# Iron in liquid tin saturated with FeSn₂

**Student:** I have liquid tin in contact with crystals of FeSn₂, and some iron is dissolved in the tin. I want to know how the dissolved amount depends on temperature.

**Lecturer:** Write the compound as $\mathrm{M}_m\mathrm{Sn}_n$, so that FeSn₂ has $m=1$ and $n=2$. Let $x$ be the mole fraction of M in the liquid at saturation. For small $x$ and a temperature-independent enthalpy of dissolution, the result is

$$x=\exp\!\left(\frac{\Delta S}{mR}\right)\exp\!\left(-\frac{\Delta H}{mRT}\right).$$

Here $\Delta H$ is the enthalpy taken up when one mole of formula units dissolves in a large amount of the liquid. $\Delta S$ is the corresponding entropy change without the part that comes from mixing M among the tin atoms. Pressure is fixed, and the compound has a fixed composition.

**Student:** A mole of formula units of FeSn₂ holds three moles of atoms. I would have divided by three.

**Lecturer:** Then hold me to the $m$. I'll derive it twice, first from chemical potentials and then by counting arrangements of atoms.

## First derivation: chemical potentials

**Lecturer:** Let $d\xi$ moles of formula units pass from crystal to liquid at constant temperature and pressure. The liquid gains $m\,d\xi$ moles of M and $n\,d\xi$ moles of tin, so

$$dG=\left(m\mu_{\mathrm M}+n\mu_{\mathrm{Sn}}-G_c\right)d\xi ,$$

where $G_c$ is the Gibbs energy of one mole of formula units in the crystal. At equilibrium $dG=0$ for either sign of $d\xi$, hence

$$m\mu_{\mathrm M}+n\mu_{\mathrm{Sn}}=G_c .$$

**Student:** You need the chemical potentials in the liquid.

**Lecturer:** For the solute I take Henry's law from zero concentration up to saturation:

$$\mu_{\mathrm M}=\mu_{\mathrm M}^{\infty}(T)+RT\ln x .$$

The potential of tin then follows from the Gibbs–Duhem relation at constant temperature and pressure, $x\,d\mu_{\mathrm M}+(1-x)\,d\mu_{\mathrm{Sn}}=0$. Since $x\,d\mu_{\mathrm M}=RT\,dx$,

$$d\mu_{\mathrm{Sn}}=-\frac{RT\,dx}{1-x},\qquad \mu_{\mathrm{Sn}}=\mu_{\mathrm{Sn}}^{0}(T)+RT\ln(1-x),$$

with $\mu_{\mathrm{Sn}}^{0}$ the potential of pure liquid tin. Put both into the equilibrium condition:

$$x^m(1-x)^n=K(T)=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),\qquad \Delta G^\circ=m\mu_{\mathrm M}^{\infty}+n\mu_{\mathrm{Sn}}^{0}-G_c .$$

This $K$ is the solubility product.

**Student:** Wait. At equilibrium the Gibbs energy of dissolution is zero. How can $\Delta G^\circ$ differ from zero?

**Lecturer:** They are two different quantities. The Gibbs energy of dissolving into the saturated liquid is $\Delta G^\circ+RT\ln[x^m(1-x)^n]$, and that sum is zero. $\Delta G^\circ$ is what remains when the composition terms are taken out.

**Student:** Fine. Now the temperature.

**Lecturer:** The Gibbs–Helmholtz relation at constant pressure gives

$$\frac{d}{dT}\!\left(\frac{\Delta G^\circ}{T}\right)=-\frac{\Delta H}{T^2},\qquad\text{so}\qquad \frac{d\ln K}{dT}=\frac{\Delta H}{RT^2},$$

with $\Delta H=m h_{\mathrm M}^{\infty}+n h_{\mathrm{Sn}}^{0}-H_c$.

**Student:** That enthalpy uses M at infinite dilution. My liquid is saturated.

**Lecturer:** The partial molar enthalpy of M is $-T^2\,\partial(\mu_{\mathrm M}/T)/\partial T$ at fixed $x$. The term $R\ln x$ in $\mu_{\mathrm M}/T$ drops out of that derivative, so the partial molar enthalpy equals $h_{\mathrm M}^{\infty}$ at every composition where Henry's law was assumed. The same argument holds for tin. $\Delta H$ is therefore also the enthalpy of dissolving a mole of formula units in the saturated liquid, when the amount of liquid is large enough that its composition stays put.

**Student:** Could I use the heat of dissolving solid iron instead?

**Lecturer:** Not by itself. Let $\Delta H_{\mathrm{sol}}$ be the enthalpy of dissolving one mole of solid M in tin, and $\Delta H_f$ the enthalpy of forming one mole of formula units from solid M and liquid tin, all at the same temperature. Adding the two steps gives

$$\Delta H=m\,\Delta H_{\mathrm{sol}}-\Delta H_f .$$

The solid in equilibrium with the liquid is the compound, so its formation enthalpy has to be paid back.

**Student:** And the exponential?

**Lecturer:** Take $\Delta H$ independent of temperature. Integration gives $\Delta G^\circ=\Delta H-T\Delta S$ with constant $\Delta S$, and

$$m\ln x+n\ln(1-x)=\frac{\Delta S}{R}-\frac{\Delta H}{RT}.$$

As $x\to0$ the second term on the left tends to zero. Dropping it and dividing by $m$ gives the result I stated.

**Student:** So the tin disappears because you dropped it. That looks convenient.

**Lecturer:** Keep it, then, and differentiate:

$$\left(m-\frac{nx}{1-x}\right)\frac{d\ln x}{dT}=\frac{\Delta H}{RT^2}.$$

The bracket tends to $m$ as $x\to0$. When the mole fraction of M changes by the relative amount $d\ln x$, that of tin changes by the relative amount $-\frac{x}{1-x}\,d\ln x$, and the ratio of the two tends to zero as $x\to0$. The $n$ tin atoms still contribute to $\Delta H$ and $\Delta S$, but they do not add to the divisor.

## Second derivation: counting arrangements

**Student:** That all rested on Henry's law. Can you get there without it?

**Lecturer:** Yes, with a microscopic model in its place. Take a box at fixed temperature and pressure that contains a large crystal and a liquid. With no compound dissolved, the liquid has $N_0$ tin atoms. After $j$ formula units have dissolved, it has

$$N_{\mathrm M}=mj,\qquad N_{\mathrm{Sn}}=N_0+nj,\qquad N=N_0+(m+n)j .$$

Suppose each liquid atom occupies one of $N$ positions and every placement of the M atoms has the same energy. The number of placements is

$$\Omega_j=\frac{N!}{N_{\mathrm M}!\,N_{\mathrm{Sn}}!}.$$

Each dissolved formula unit also raises the enthalpy by $h$ and the remaining entropy, such as that of vibration, by $s$. I take both to be independent of $j$. The ordered crystal has one arrangement of its atoms. The probability of finding $j$ units dissolved is then proportional to

$$w_j=\Omega_j\exp\!\left[j\left(\frac{s}{k}-\frac{h}{kT}\right)\right].$$

**Student:** So energy favours the crystal and counting favours the liquid.

**Lecturer:** For positive $h$, yes. To find the balance, dissolve one more unit and compare the weights:

$$\frac{w_{j+1}}{w_j}=\frac{(N+1)\cdots(N+m+n)}{(N_{\mathrm M}+1)\cdots(N_{\mathrm M}+m)\,(N_{\mathrm{Sn}}+1)\cdots(N_{\mathrm{Sn}}+n)}\;e^{s/k-h/kT}.$$

When the three atom numbers are large compared with $m+n$, the fraction becomes $N^{m+n}/(N_{\mathrm M}^m N_{\mathrm{Sn}}^n)$. With $x=N_{\mathrm M}/N$ this is $1/[x^m(1-x)^n]$. At the most probable $j$ the ratio is one, so

$$x^m(1-x)^n=\exp\!\left(\frac{s}{k}-\frac{h}{kT}\right).$$

**Student:** A ratio of one could also mark a minimum.

**Lecturer:** Check the direction. From the atom numbers, $x=mj/[N_0+(m+n)j]$, which grows with $j$ and stays below $m/(m+n)$. In that range the derivative of $m\ln x+n\ln(1-x)$, which is $m/x-n/(1-x)$, is positive. The left side therefore rises with $j$, and the ratio of weights falls. It passes through one from above, which makes the point a maximum.

**Student:** The most probable value need not be the value I measure.

**Lecturer:** Then find the width of the peak. For large numbers the slope of $\ln w_j$ with respect to $j$ is

$$\frac{s}{k}-\frac{h}{kT}-m\ln x-n\ln(1-x).$$

In the dilute limit $x=mj/N_0$, and the derivative of this slope is $-m/j$. Near its top the distribution is a Gaussian with standard deviation $\sqrt{j/m}$. Its relative width, $1/\sqrt{mj}$, goes to zero as the box grows at fixed composition.

Now multiply $h$ and $s$ by Avogadro's number: $N_Ah=\Delta H$, $N_As=\Delta S$ and $N_Ak=R$. For small $x$, taking the $m$-th root gives

$$x=\exp\!\left(\frac{\Delta S}{mR}\right)\exp\!\left(-\frac{\Delta H}{mRT}\right).$$

The root is an $m$-th root because $m$ solute atoms are placed for each unit dissolved.

**Student:** One more attack. I could write FeSn₂ as Fe₂Sn₄. Then $m$ is two and your exponent is halved.

**Lecturer:** The formula unit is then twice as large, so $\Delta H$ and $\Delta S$ double as well. The ratios $\Delta H/m$ and $\Delta S/m$ are unchanged, and so is $x$. A solubility cannot depend on how we write the formula, and the divisor $m$ respects that.

## Numbers for a model bath

**Student:** Give me numbers for the iron bath.

**Lecturer:** We need values for the two parameters. I assume $\Delta H=$ 60 kJ/mol and $\Delta S=$ 20 J/(mol K), both per mole of FeSn₂ formula units. I also take FeSn₂ to be the saturating solid at both temperatures below. The numbers belong to this model, not to measured iron in tin.

| Temperature (K) | Mole fraction of Fe | Fe in 1 kg of liquid (mg) |
|---:|---:|---:|
| 523 | 1.13 × 10⁻⁵ | 5.31 |
| 573 | 3.76 × 10⁻⁵ | 17.7 |

The masses use 55.845 amu for an iron atom and 118.71 amu for a tin atom. Between the two temperatures the mole fraction grows by a factor of 3.33.

**Student:** And with my divisor of three?

**Lecturer:** The factor would be 1.49, the cube root of the correct one.

How far apart do the two divisors drift as the bath is heated? The plot shows the mole fraction of iron at saturation divided by its value at 523 K, with $\Delta H$ held at 60 kJ/mol; $\Delta S$ cancels in the correct ratio and in yours. Both curves start at one, but the one with $m=1$ climbs much more steeply, so dividing by three understates the growth at every higher temperature shown.

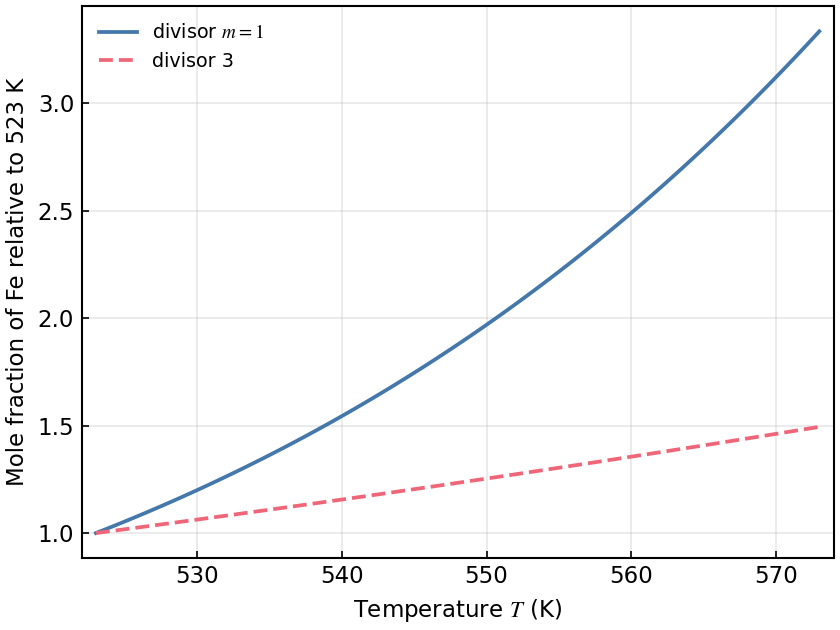

**Student:** How much did we lose by dropping the tin term?

**Lecturer:** Solve $x(1-x)^2=K$ at 573 K. The root is larger than the dilute formula by a fraction of 7.5 × 10⁻⁵. To first order that fraction is $2x$, from expanding $(1-x)^{-2}$.

**Student:** Does the counting agree for a finite box?

**Lecturer:** Take $N_0=$ 10⁸ tin atoms at the same temperature. The maximum of $\ln w_j$, with $j$ treated as continuous, lies at $j=$ 3760. That gives $x=$ 3.76 × 10⁻⁵, and the relative width $1/\sqrt{j}$ is 1.6 percent.

**Student:** What happens if I saturate the bath at the higher temperature, remove the crystals and cool it?

**Lecturer:** Let the bath reach equilibrium at the lower temperature. Call the two mole fractions $x_2$ (hot) and $x_1$ (cold), and let $p$ formula units precipitate per atom of the original liquid. Each unit removes one iron atom and three atoms in all, so

$$x_1=\frac{x_2-p}{1-3p},\qquad p=\frac{x_2-x_1}{1-3x_1}.$$

For 1 kg of model liquid this is 65.0 mg of FeSn₂.

## What each route assumes

**Student:** The two routes meet at the same product. Did they assume the same things?

**Lecturer:** They share some premises: equilibrium at fixed pressure, a compound of fixed composition with some of it left undissolved, and crystals large enough that surface energy does not enter. Both need small $x$ for the final formula, and constant $\Delta H$ and $\Delta S$ for a single exponential over a range of temperature.

The first route adds Henry's law from zero concentration to saturation, at each temperature used. It needs no picture of where the atoms sit. The behaviour of tin follows from Gibbs–Duhem, and the temperature dependence from Gibbs–Helmholtz.

The second route adds a picture: one position per liquid atom, equal energy for every placement, and the same $h$ and $s$ for each unit dissolved. It also needs large atom numbers. In return, the composition factors come out of the count, and neither Henry's law nor Gibbs–Duhem is put in.

**Student:** And if $\Delta H$ changes with temperature?

**Lecturer:** Go back to the differential form of the first route. In the dilute limit,

$$\frac{d\ln x}{d(1/T)}=-\frac{\Delta H(T)}{mR}.$$

A plot of $\ln x$ against $1/T$ then curves, and its local slope gives $\Delta H$ at that temperature. For FeSn₂, with $m=1$, you multiply the slope by $-R$ and get the enthalpy per mole of formula units, with no division by three.